Where does the arcsine in the Kohn–Luttinger donor energy come from, and how is the minimum found?

Question

An electron in a conduction-band valley with transverse mass mₜ and longitudinal mass mₗ > mₜ is bound to a singly charged donor. The Kohn–Luttinger trial function is

ψ ∝ exp(−√(ρ²/a² + z²/b²)),

with z along the valley axis and ρ² = x² + y². How do I calculate its energy, given that the potential is spherical and the function is not? Why should the best function have a > b, and can the minimisation over the two lengths be done without a two-dimensional search? What comes out for a model of an L-valley donor in Ge?

Answer

Stretch the coordinates until the trial function is spherical. The kinetic energy is then elementary, and the anisotropy of the potential energy collects in one angular integral, which gives the arcsine. The minimisation over the overall size can be done in closed form, and the minimisation over the shape leaves one equation with a single root.

1. Premises and units

The model is defined by three premises, in SI units.

(i) There is one valley, parabolic and symmetric about the z axis, with masses 0 < mₜ ≤ mₗ. Energies are measured from the bottom of the valley.

(ii) The electron is described by an envelope function, on which the band energy acts with the wave vector replaced by −i∇. There is no coupling to other valleys, to other bands or to spin.

(iii) The donor is a point charge +e in an infinite uniform medium of static relative permittivity ε. The potential energy is −K/r at every distance r > 0, with K = e²/(4πε₀ε).

The Hamiltonian is therefore

H = −(ħ²/2mₜ)(∂²/∂x² + ∂²/∂y²) − (ħ²/2mₗ) ∂²/∂z² − K/r.   (1)

All results below are statements about this operator, and premises (i) to (iii) are their range of validity. Define a length, an energy and a mass ratio by

aₜ = ħ²/(mₜK),   Rₜ = ħ²/(2mₜaₜ²) = K/(2aₜ),   γ = mₜ/mₗ,   (2)

so that 0 < γ ≤ 1. "Reduced units" will mean lengths in aₜ and energies in Rₜ. In these units

H = −∂²/∂x² − ∂²/∂y² − γ ∂²/∂z² − 2/r.   (3)

2. What a trial function proves

Let φ be normalised and have square-integrable first derivatives. In reduced units its energy is

⟨H⟩ = Σᵢ wᵢ ∫ |∂φ/∂xᵢ|² d³r − 2⟨1/r⟩,   (4)

where (x₁, x₂, x₃) = (x, y, z) and (w₁, w₂, w₃) = (1, 1, γ). The first term is the kinetic energy ⟨T⟩ after one integration by parts. This form contains first derivatives alone, so it admits a function with a cusp at the origin.

The variational principle needs H to be bounded below, and a completed square shows that it is. For any λ > 0,

Σᵢ wᵢ ∫ |∂φ/∂xᵢ + λ(xᵢ/r)φ|² d³r ≥ 0.

Expand the square and write M = Σᵢ wᵢxᵢ²/r² = (ρ² + γz²)/r². The cross term is λ Σᵢ wᵢ ∫ (xᵢ/r) ∂|φ|²/∂xᵢ d³r. Integrate it by parts; the origin gives no surface term, because xᵢ/r is bounded and a small sphere around it has vanishing area. With

Σᵢ wᵢ ∂(xᵢ/r)/∂xᵢ = (2 + γ − M)/r

the inequality becomes

⟨T⟩ ≥ λ⟨(2 + γ − M)/r⟩ − λ²⟨M⟩.

Since γ ≤ 1 we have M ≤ 1, and hence ⟨T⟩ ≥ λ(1 + γ)⟨1/r⟩ − λ². The choice λ = 2/(1 + γ) makes the first term on the right cancel the potential energy in (4). The bottom E₀ of the spectrum thus obeys, with units restored,

E₀ ≥ −4Rₜ/(1 + γ)².   (5)

By the spectral theorem, ⟨H⟩ is an average over the spectrum of H with non-negative weights that add up to one. An average cannot lie below the lowest value, so

⟨H⟩ ≥ E₀,   (6)

and equality requires φ to be an eigenfunction with eigenvalue E₀. The Coulomb potential is a relatively compact perturbation of the kinetic energy, so by Weyl's theorem the spectrum below zero consists of discrete eigenvalues. A trial function with negative energy therefore proves that a bound ground state exists, and −⟨H⟩ is a lower bound on its binding energy −E₀.

3. Stretching and normalisation

Return to ordinary units. For any a > 0 and b > 0 put

x = aX,   y = aY,   z = bZ,   s = √(X² + Y² + Z²),   u = Z/s.

The trial function is then N exp(−s). The variable u is the cosine of the polar angle in the stretched space, and after integration over the azimuth the volume element is

d³r = a²b · 2π s² ds du,   with s ≥ 0 and −1 ≤ u ≤ 1.

Two radial integrals are needed, both from 0 to ∞:

∫ s² exp(−2s) ds = 1/4,   ∫ s exp(−2s) ds = 1/4.

The first gives the norm N² · a²b · 4π · (1/4) = πa²bN². Setting it equal to one,

ψ = exp(−s)/√(πa²b).   (7)

4. Kinetic energy

The chain rule gives ∂ψ/∂x = −(X/s)ψ/a, ∂ψ/∂y = −(Y/s)ψ/a and ∂ψ/∂z = −(Z/s)ψ/b. The density ψ² is spherical in the stretched space, so the averages of X²/s², Y²/s² and Z²/s² are equal. Their sum is one, so each is 1/3. Hence

∫ (∂ψ/∂x)² d³r = ∫ (∂ψ/∂y)² d³r = 1/(3a²),   ∫ (∂ψ/∂z)² d³r = 1/(3b²).   (8)

Multiply the two transverse integrals by ħ²/2mₜ and the longitudinal one by ħ²/2mₗ, and add:

⟨T⟩ = (ħ²/6) [2/(mₜa²) + 1/(mₗb²)].   (9)

5. Potential energy

Introduce the shape parameter β = b/a. The true distance from the donor follows from r² = a²s²(1 − u²) + b²s²u², that is,

r = a s √D,   D = 1 − u² + β²u².

Because r is a product of a radial and an angular factor, the average of 1/r factorises:

⟨1/r⟩ = [1/(πa²b)] · a²b · 2π · (1/a) · ∫ s exp(−2s) ds · ∫ du/√D,

with u running from −1 to 1. The radial integral is 1/4, and the angular integrand is even in u. The potential energy is therefore

⟨V⟩ = −K g(β)/a,   g(β) = ∫₀¹ du/√(1 − (1 − β²)u²).   (10)

For β < 1 substitute √(1 − β²) u = sin t. The square root in the integrand becomes cos t and du = cos t dt/√(1 − β²), so the integrand is constant. The upper limit is t = arcsin √(1 − β²), which gives

g(β) = arcsin(√(1 − β²))/√(1 − β²).   (11)

For β > 1 the substitution √(β² − 1) u = sinh t gives in the same way g(β) = arsinh(√(β² − 1))/√(β² − 1). At β = 1 the integral is 1. The integral in (10) is a smooth function for all β > 0, so these expressions join smoothly.

Add (9) and (10), using a√(1 − β²) = √(a² − b²). For a > b the trial energy is

E(a, b) = (ħ²/6) [2/(mₜa²) + 1/(mₗb²)] − [e²/(4πε₀ε)] · arcsin(√(1 − b²/a²))/√(a² − b²).   (12)

This is the Kohn–Luttinger energy. The minimisation below uses the integral form of g, valid for every β, so that a > b comes out as a result.

6. Minimising over the size

Put α = a/aₜ. With the definitions (2), the sum of (9) and (10) becomes

E/Rₜ = A/α² − 2g/α,   A(β) = (2 + γ/β²)/3.   (13)

At fixed shape both A and g are positive constants. Completing the square in 1/α,

E/Rₜ = A(1/α − g/A)² − g²/A.

The minimum over the size is thus at

α = A/g,   E = −W(β)Rₜ,   W(β) = g²/A.   (14)

This energy is negative for every shape, so by section 2 the donor has a bound ground state. At the size (14) the two terms of (13) are g²/A and −2g²/A. The optimised trial function therefore satisfies the virial relation ⟨V⟩ = −2⟨T⟩, whatever its shape.

7. Minimising over the shape

It remains to maximise W. Define two positive integrals,

p(β) = ∫₀¹ u² du/D^(3/2),   q(β) = ∫₀¹ (1 − u²) du/D^(3/2).   (15)

Differentiating (10) under the integral sign gives g′ = −βp, where the prime means d/dβ. Writing 1/√D as D/D^(3/2) gives g = q + β²p. From (13), A′ = −2γ/(3β³). Then

W′ = (g/A²)(2g′A − gA′) = [2g/(3β³A²)] · [γg − β⁴p(2 + γ/β²)].

The last bracket equals γ(g − β²p) − 2β⁴p = γq − 2β⁴p, so

W′ = [2gq/(3β³A²)] · [γ − G(β)],   G(β) = 2β⁴p/q.   (16)

The factor in front is positive, so W′ has the sign of γ − G(β).

To see how G behaves, write G/β = 2(β³p)/q and take the factor β³ inside the integral:

β³p = ∫₀¹ u² du/[u² + (1 − u²)/β²]^(3/2).

For each u between 0 and 1 this integrand increases with β. The integrand of q decreases with β, because D increases. So G/β is strictly increasing, and so is G. At β = 1 we have D = 1, p = 1/3 and q = 2/3, which gives G(1) = 1. It follows that G < β for β < 1 and G > β for β > 1. The continuous function G therefore rises from 0 to ∞, and the equation

G(β) = γ   (17)

has one root and no other. Below the root W increases and above it W decreases, so the root is the global maximum of W and, with (14), the global minimum of the energy over a and b. For γ < 1 the root lies at β < 1. This proves that the best function has a > b when mₗ > mₜ: it is flattened along the axis of the heavy mass.

8. The minimum in closed form

For β < 1 put β = cos θ with 0 < θ < π/2. Then (11) reads g = θ/sin θ. The relation p = −g′/β, with dβ = −sin θ dθ, gives p, and q = g − β²p gives q:

p = (tan θ − θ)/sin³θ,   q = (θ − sin θ cos θ)/sin³θ.   (18)

Condition (17) becomes

γ = 2cos³θ (sin θ − θ cos θ)/(θ − sin θ cos θ).   (19)

At the root, γ/β² = 2β²p/q, so that

A = (2/3)(1 + β²p/q) = 2g/(3q).

Inserting this in (14) gives α = 2/(3q) and W = 3gq/2. Written out, the optimal lengths and the lowest trial energy are

a = aₜ · 2sin³θ/[3(θ − sin θ cos θ)],   b = a cos θ,   (20)

Eₘᵢₙ = −Rₜ · 3θ(θ − sin θ cos θ)/(2sin⁴θ).   (21)

The whole minimisation thus consists of solving (19) for θ and substituting in (20) and (21). The shape b/a is fixed by the mass ratio. The permittivity enters through the scales, with aₜ proportional to ε and Rₜ proportional to 1/ε².

The optimal shape can also be bounded from below. At the root, (19) gives

γ/β² = 2cos θ (sin θ − θ cos θ)/(θ − sin θ cos θ).

The denominator minus the numerator is f(θ) = θ(1 + 2cos²θ) − 3 sin θ cos θ. This function vanishes at θ = 0, and its derivative 4 sin θ (sin θ − θ cos θ) is positive for 0 < θ < π/2, because tan θ > θ there. So f > 0 and γ/β² < 1, which means

√γ < b/a < 1.   (22)

The value b/a = 1 is the shape of the potential. The value b/a = √γ makes mₜa² = mₗb², so that the kinetic operator is isotropic in the stretched coordinates. The optimum lies strictly between these two shapes.

9. The bound is strict for unequal masses

Apply (3) to exp(−s), using ∂² exp(−s)/∂X² = [X²/s² − (1 − X²/s²)/s] exp(−s) and its counterparts for Y and Z. With c₁ = 1/α² and c₂ = γ/(α²β²), the result in reduced units is

Hψ/ψ = −[c₁(1 − u²) + c₂u²] + (1/s)[c₁(1 + u²) + c₂(1 − u²) − 2/(α√D)].

For an eigenfunction this must be independent of s and u. At large s the first bracket remains, and it is independent of u if c₁ = c₂ and not otherwise. The second bracket is then 2c₁ − 2/(α√D), and it must vanish for all u, which requires β = 1. Together with c₁ = c₂ this forces γ = 1.

For γ < 1, then, no member of the family is an eigenfunction, and the inequality (6) is strict. Combined with (5), it brackets the binding energy:

−Eₘᵢₙ < −E₀ ≤ 4Rₜ/(1 + γ)².   (23)

10. The two limits

Nearly equal masses correspond to small θ. The expansions

sin θ − θ cos θ = (θ³/3)(1 − θ²/10 + …),   θ − sin θ cos θ = (2θ³/3)(1 − θ²/5 + …)

turn (19) and (21) into γ = 1 − 7θ²/5 + … and W = 1 + 7θ²/15 + …. Eliminating θ,

Eₘᵢₙ = −Rₜ [1 + (1 − γ)/3 + …].

At γ = 1 we get a = b = aₜ and Eₘᵢₙ = −Rₜ. This coincides with the lower bound (5), so it is the ground-state energy. The linear term agrees with first-order perturbation theory: the operator (3) is the isotropic one plus (1 − γ)∂²/∂z², and by (8) the average of that term in the isotropic ground state is −(1 − γ)/3.

In the opposite limit γ → 0, the root moves to β → 0 and θ → π/2. Equation (19) gives γ/β³ → 4/π, so to leading order

b/a = (πγ/4)^(1/3),   a = 4aₜ/(3π),   Eₘᵢₙ = −(3π²/8)Rₜ.

The true energy in this limit follows from a second trial function. In reduced units take φ = √(8/π) exp(−2ρ) χ(z), where χ is real and χ² is a normalised Gaussian of variance δ². Its transverse kinetic energy is 4 and its longitudinal kinetic energy is γ/(4δ²). Choose δ = γ^(1/4), so that both δ and the longitudinal term vanish as γ → 0. By monotone convergence ⟨1/r⟩ then tends to ⟨1/ρ⟩ = 4, and the energy (4) tends to 4 − 8 = −4.

The lower bound (5) tends to the same value, so E₀ → −4Rₜ. As γ → 0 the Kohn–Luttinger function therefore recovers the fraction 3π²/32 = 0.925 of the binding energy of (1).

11. A model L-valley donor in Ge

Take one valley centred on an L point, with z along the corresponding [111] direction. For the permittivity use the compiled static dielectric constant of Ge, ε = 16.2 (Ioffe Institute, 300 K). For the masses assume the round model values mₜ = 0.08 mₑ and mₗ = 1.6 mₑ, where mₑ is the free-electron mass. The results rest on these assumed masses and on premises (i) to (iii), so they belong to the model.

The definitions (2) give

γ = 0.050,   aₜ = 10.7 nm,   Rₜ = 4.15 meV.

The root of (19) is θ = 1.212 rad. The shape is b/a = cos θ = 0.351, which lies between √γ = 0.224 and 1, as (22) requires. Equations (20) and (21) give

a = 0.620 aₜ = 6.64 nm,   b = 2.33 nm,

Eₘᵢₙ = −2.09 Rₜ = −8.67 meV.

Putting these lengths back into (12) gives a kinetic energy of 8.67 meV and a potential energy of −17.33 meV, in agreement with the virial relation.

The two limiting shapes in (22), each with its size optimised by (14), bind less strongly. The spherical function has W = 3/(2 + γ) and gives 6.07 meV. The function with b/a = √γ has A = 1 and W = g(√γ)², and gives 7.90 meV. Optimising the shape thus adds 2.60 meV to the binding energy of the spherical trial function.

The Kohn–Luttinger binding energy of the model donor is 8.67 meV. By (23), the true binding energy of the model lies above this value and does not exceed 15.0 meV.

The binding energies of the optimal shape and of the two limiting shapes in (22), each with its size optimised, meet at Rₜ for equal masses and spread apart as γ decreases. They are plotted in units of Rₜ against γ, together with the upper bound in (23), and the vertical line marks the Ge model at γ = 0.050. The true binding energy lies between the two highest curves.

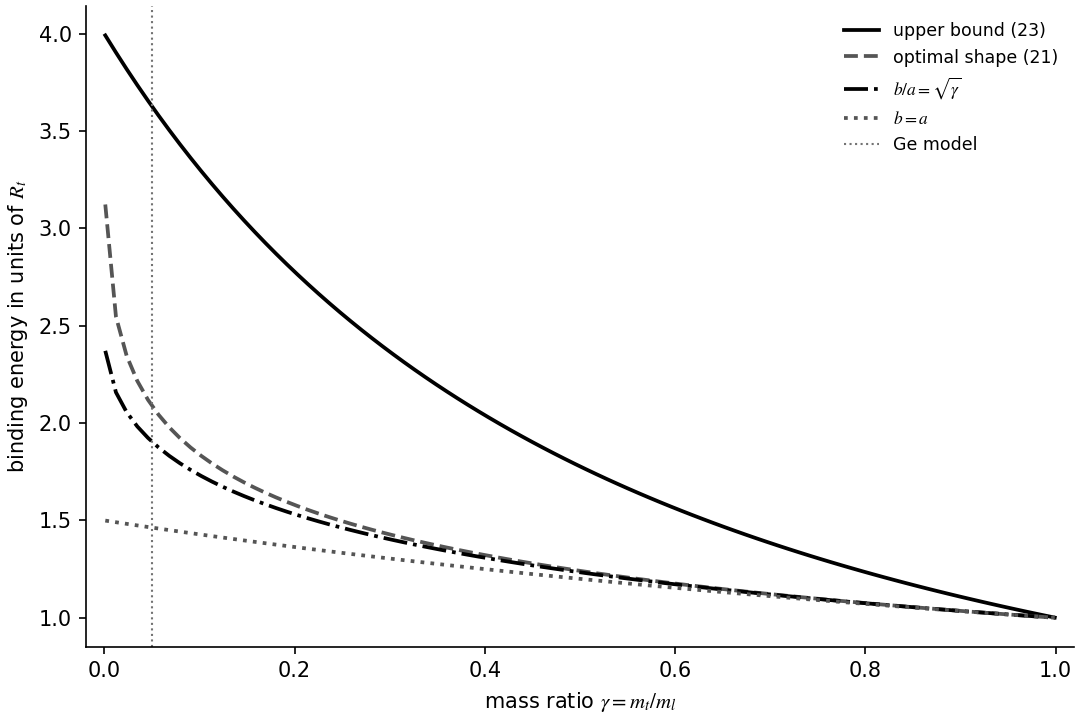

